Mean number of two-sphere bridges in closed form

Model and conventions

An oxide film fills the region 0 ≤ z ≤ t_ox between two electrodes. Each defect is represented by a sphere of radius r around a centre in the film. The following premises define the model.

(a) The centres form a Poisson process of uniform density ρ (centres per volume). Their positions are independent, and the spheres may overlap.
(b) The film is a square of side L and area A = L², with periodic lateral boundaries and L ≥ 4r. Lateral distances are taken to the nearest periodic image.
(c) Two spheres are connected if they touch or overlap, which means that their centres are at most 2r apart.
(d) A sphere is connected to an electrode if its centre is at most r from that interface.
(e) The film has broken down if a chain of connected spheres joins the two electrodes. F is the probability of this event at density ρ.
(f) The thickness satisfies 3r ≤ t_ox < 4r.

The goal is the mean number M of bridging pairs, which are pairs of spheres that join the electrodes by themselves, and the relation between M and F at low density. The abbreviation

h = 4r − t_ox

will be used throughout. Premise (f) is equivalent to 0 < h ≤ r.

At each line marked "Predict", cover the text below it and write down your own answer first.

Step 1. How many spheres does a bridge need?

Predict: can one sphere join both electrodes? What is the greatest thickness that two spheres can span?

A single sphere with its centre at height z would need z ≤ r and z ≥ t_ox − r. Both hold together only if t_ox ≤ 2r. Premise (f) gives t_ox ≥ 3r > 2r, so one sphere cannot form a bridge.

For two spheres, call the centres x₁ and x₂, with heights z₁ and z₂. A bridge requires three conditions:

z₁ ≤ r   (contact with the lower electrode)
z₂ ≥ t_ox − r   (contact with the upper electrode)
|x₂ − x₁| ≤ 2r   (contact with each other)

The first two conditions give z₂ − z₁ ≥ t_ox − 2r. The third gives z₂ − z₁ ≤ 2r. They are compatible only if t_ox ≤ 4r. The length h is therefore the thickness still to spare when two spheres are stacked vertically.

Since t_ox > 2r, the layers z ≤ r and z ≥ t_ox − r have no point in common. In every bridging pair it is thus clear which centre is the lower one and which is the upper one. Each pair is counted once if x₁ always denotes the lower centre, and no factor 1/2 is needed.

Step 2. Turn the mean number into a volume

Predict: which power of ρ multiplies the mean number of pairs?

The multivariate Campbell formula for a Poisson process states the following. Take a non-negative function f of n positions and add its values over all ordered sets of n distinct centres. The mean of this sum is ρⁿ times the integral of f over the n positions.

Use n = 2, and let f be 1 if the three conditions of Step 1 hold and 0 otherwise. Then

M = ρ² ∫ d³x₁ ∫ d³x₂ f(x₁, x₂).   (1)

Hold x₁ fixed. The inner integral is the volume of all positions x₂ that complete the bridge. By translation symmetry it depends on z₁ but not on the lateral position of x₁. Call this volume g. The lateral integral over x₁ then gives the factor A:

M = ρ² A K,  with K = ∫ g dz₁ over 0 ≤ z₁ ≤ r.   (2)

The factor ρ² comes from the two centres that must be present. What remains is geometry.

Step 3. Recognise the shape of the allowed region

Predict: x₂ must lie in a ball of radius 2r around x₁ and above the plane z = t_ox − r. What is the shape of this region?

It is a spherical cap, provided that neither the upper interface nor the periodic boundary cuts it. The top of the ball is at height z₁ + 2r. Since z₁ ≤ r, this height is at most 3r, and premise (f) gives 3r ≤ t_ox. The cap therefore lies inside the film. The lateral width of the ball is at most 4r ≤ L, so it does not overlap its periodic images in a finite volume.

The height q of the cap is the distance from the plane to the top of the ball:

q = (z₁ + 2r) − (t_ox − r) = z₁ + 3r − t_ox.   (3)

If q is negative, the ball does not reach the plane and g = 0. The volume can be positive only for z₁ > t_ox − 3r. Premise (f) makes this lower limit non-negative, so it lies inside the film or on its lower interface. At the other end, z₁ = r gives q = 4r − t_ox = h. As the lower centre rises through its useful range, q runs from 0 to h.

In this step premise (f) keeps the cap below the upper interface and the useful range of z₁ above the lower interface.

Step 4. Calculate the cap volume

Predict: cut the cap into horizontal discs. What is the area of the disc at a depth s below the top of the ball?

The vertical distance of this disc from the centre of the ball is 2r − s. By Pythagoras its squared radius is

(2r)² − (2r − s)² = 4rs − s².

The disc area is π(4rs − s²). Adding the discs from s = 0 to s = q gives

g(q) = π ∫₀^q (4rs − s²) ds = π(2r q² − q³/3).   (4)

A check is available at q = 4r, where the cap becomes the full ball. Equation (4) gives π(32r³ − 64r³/3) = 32πr³/3, which equals (4π/3)(2r)³.

Step 5. Add up the positions of the lower centre

Predict: what happens to dz₁ when the integration variable is changed to q?

Equation (3) shows that q and z₁ differ by a constant, so dz₁ = dq. Hence

K = ∫₀^h g(q) dq
  = π ∫₀^h (2r q² − q³/3) dq
  = π(2r h³/3 − h⁴/12).   (5)

Substitution in (2) gives the closed form:

M = ρ² A π(2r h³/3 − h⁴/12),  h = 4r − t_ox.   (6)

The dimensions agree: ρ² has dimension length⁻⁶, A has length², and K has length⁴, so M is a pure number.

As t_ox approaches 4r, h tends to 0 and so does M, since two spheres then have no thickness to spare. At t_ox = 3r, h = r and K = 7πr⁴/12.

Step 6. Check the result in a different order

Predict: suppose that the vertical separation of the two centres is fixed first. How much freedom is left for the height of the lower centre?

Write the separation as z₂ − z₁ = 2r − w. The condition z₂ ≥ t_ox − r becomes z₁ ≥ t_ox − 3r + w. Together with z₁ ≤ r this leaves an interval of length

r − (t_ox − 3r + w) = h − w.

So w runs from 0 to h. At this separation, x₂ may lie laterally anywhere in a disc of area π[4r² − (2r − w)²] = π(4rw − w²). Therefore

K = π ∫₀^h (h − w)(4rw − w²) dw
  = π[4r(h³/2 − h³/3) − (h⁴/3 − h⁴/4)]
  = π(2r h³/3 − h⁴/12).

This agrees with (5). The first calculation adds caps, while the second adds discs weighted by the vertical freedom of the pair.

Step 7. From a mean number to a probability: the upper bound

M is a mean number and F is a probability. Their relation has to be proved.

Predict: breakdown can happen without any bridging pair. What must then be present?

A shortest chain between the electrodes visits each of its centres once. One sphere is not enough, by Step 1. If there is no bridging pair, the shortest chain contains n ≥ 3 distinct centres. Thus F is at most the probability of at least one bridging pair plus the probability of at least one such longer chain. Each of these probabilities is at most the corresponding mean number, by Markov's inequality.

The mean number of chains with n centres can be bounded with the Campbell formula. The first centre lies in the lower layer, of volume A r. Each later centre lies within 2r of the previous one, in a region of volume at most

V = 32πr³/3.

Dropping the requirement that the last centre touches the upper electrode can only increase the count. The mean number is therefore at most ρⁿ A r Vⁿ⁻¹. For ρV < 1 the geometric series over n = 3, 4, 5, … gives

mean number of longer chains ≤ ρ³ A r V²/(1 − ρV).

Add M and factor it out, using M = ρ²AK:

F ≤ M(1 + ε₊),  ε₊ = ρ r V²/[K(1 − ρV)].   (7)

The area has cancelled from ε₊. At fixed r and t_ox, ε₊ tends to 0 as ρ tends to 0.

Step 8. The lower bound

Let N be the number of bridging pairs in one sample, so that M is the mean of N.

Predict: if N is 2, the sample has broken down once but contributes 2 to the count. Which expression corrects for this?

For every integer N ≥ 0, the expression

N − N(N − 1)/2 = N(3 − N)/2

equals 0 for N = 0, equals 1 for N = 1 and N = 2, and is at most 0 for N ≥ 3. It is never greater than the indicator of N ≥ 1. Taking means gives

F ≥ M − mean of N(N − 1)/2.

The last term is the mean number of ways to choose two different bridging pairs. There are two cases.

First, the two pairs have no centre in common. The Campbell formula with four centres gives ρ⁴(AK)² = M² for ordered choices, hence M²/2 for unordered ones.

Second, they share one centre. If they share the lower one, two upper centres lie in the same cap. The mean number of unordered choices is (1/2)ρ³A ∫₀^h g² dq. Reflection of the film in its mid-plane gives the same number for a shared upper centre. The sum is ρ³A ∫₀^h g² dq.

On 0 ≤ q ≤ h the volume g increases with q, because it gains discs of positive area. Its largest value is

G = g(h) = π(2r h² − h³/3).

Hence ∫₀^h g² dq ≤ G ∫₀^h g dq = GK, and the second case contributes at most ρGM. Altogether,

F ≥ M(1 − ε₋),  ε₋ = M/2 + ρG.   (8)

Step 9. Read off the low-density law

Predict: hold A, r and t_ox fixed and let ρ tend to 0. What is the limit of F/M?

Both ε₊ and ε₋ tend to 0, so (7) and (8) enclose F/M between two quantities that tend to 1. Therefore

F/M → 1,  and F/ρ² → A π(2r h³/3 − h⁴/12)  as ρ → 0.   (9)

To leading order, F is the mean number of bridging pairs. Doubling a low density multiplies this leading term by four, while doubling the area multiplies it by two.

The bounds also say what "low density" means here: ε₊ and ε₋ must both be small compared with 1. This requires M to be small, but it does not require fewer than one defect in the whole film.

Numerical illustration: a model SiO₂ film

Take a film of thickness t_ox = 1.5 nm, with an assumed sphere radius r = 0.45 nm. The film is a square of side L = 1000 nm, and the assumed defect density is ρ = 10¹⁷ cm⁻³. The results belong to this model.

Predict: does premise (f) hold?

The limits are 3r = 1.35 nm and 4r = 1.80 nm. The thickness lies between them, so (6) applies.

The spare thickness is h = 0.300 nm. The two terms in the bracket of (5) are

2r h³/3 = 0.00810 nm⁴,
h⁴/12 = 6.75 × 10⁻⁴ nm⁴.

Their difference times π is K = 0.0233 nm⁴. With A = 1.00 × 10⁶ nm² and ρ = 1.00 × 10⁻⁴ nm⁻³, equation (6) gives

M = ρ²AK = 2.33 × 10⁻⁴.

For the bounds, V = 3.05 nm³ and G = 0.226 nm³. These values give ε₊ = 0.0180 and ε₋ = 1.39 × 10⁻⁴. Both are below 1/50, and (7) and (8) yield

2.3323 × 10⁻⁴ ≤ F ≤ 2.3746 × 10⁻⁴.

The film contains 150 defects on average. The breakdown probability nevertheless equals the mean number of bridging pairs, M = 2.33 × 10⁻⁴, to within 1/50 of M.

How low must the density be for M to stand in for F? The plot shows the bounds 1 + ε₊ and 1 − ε₋ on F/M against ρ, with t_ox = 1.5 nm, r = 0.45 nm and L = 1000 nm held fixed. Both bounds close in on 1 as ρ falls, while towards higher densities the upper bound, which allows for longer chains, moves away from 1 much further than the lower one.

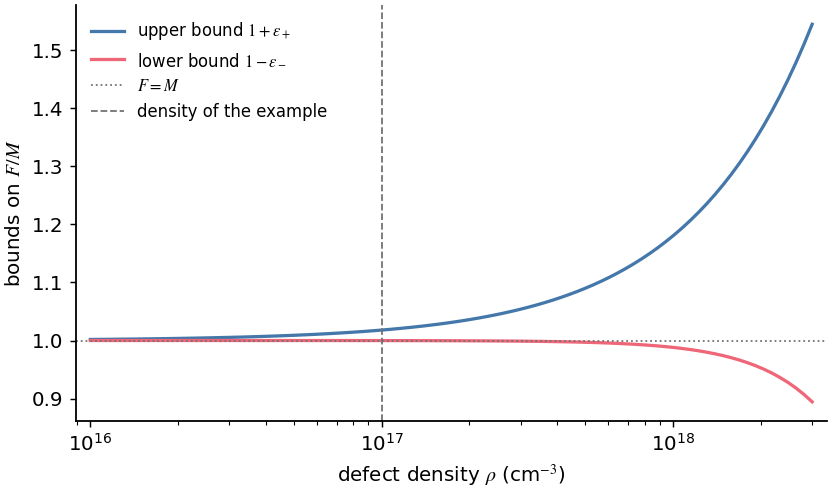

